In 1947 John Bardeen proposed that surface states could explain why the barrier at a metal–semiconductor contact often depended so little on the metal. The practical question is how many states it takes to hold the Fermi level. The model here is a free surface of a silicon-like n-type crystal at 300 K, with $3.7\times10^{17}$ donors per cm³ and states spread evenly in energy.

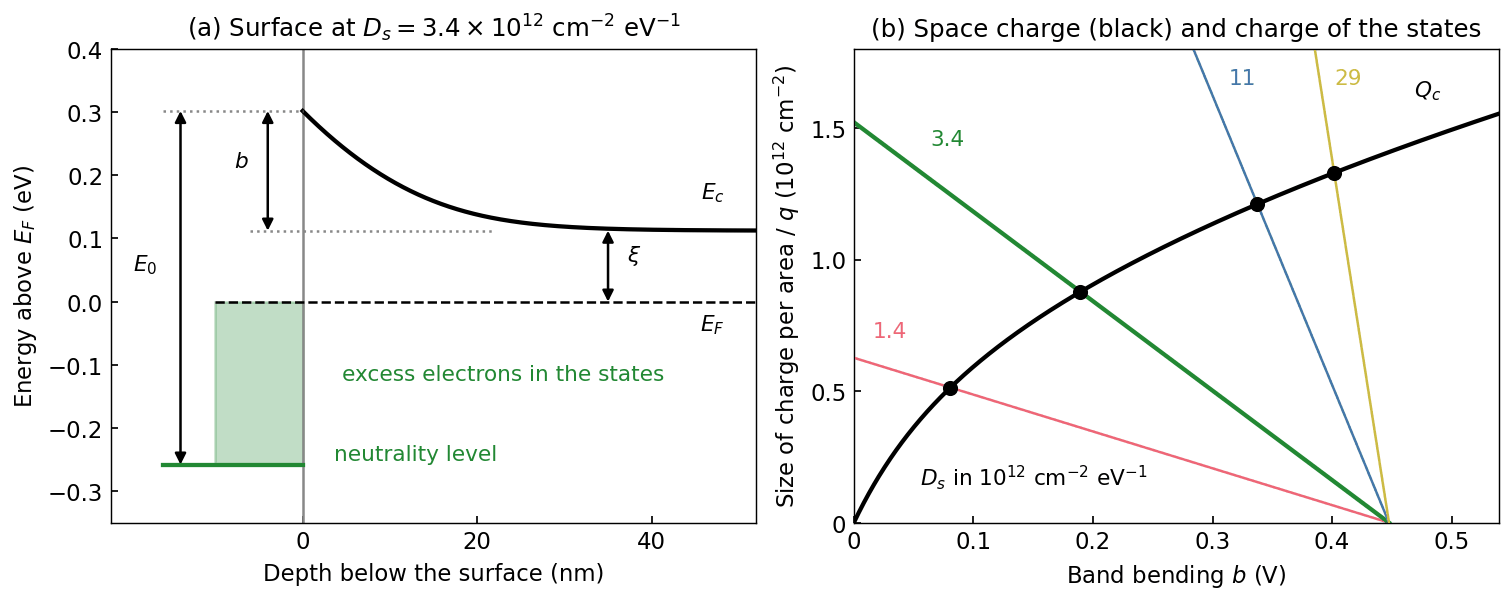

In panel (b), each crossing balances the electrons in the states against the donor charge $Q_c$ uncovered by the band bending $b$. All the straight lines share one foot, where the Fermi level would reach the neutrality level. Halfway to that foot, the bending achieved equals the bending still missing, so the required density of states is simply

$$D_s=\frac{Q_c}{b}.$$

Read the black curve there and divide: about $4\times10^{12}$ cm⁻² eV⁻¹, a line slightly steeper than the green one.

Now take a crystal with a hundredth of the donors. At fixed $b$, $Q_c$ scales as the square root of the doping, so the black curve drops tenfold. The bulk Fermi level sinks by $(kT)\ln 100\approx0.12$ eV, moving the foot left by 0.12 V. Repeat the halfway reading: about $5\times10^{11}$ cm⁻² eV⁻¹ now suffices. The purer crystal demands the cleaner surface.

Cost: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
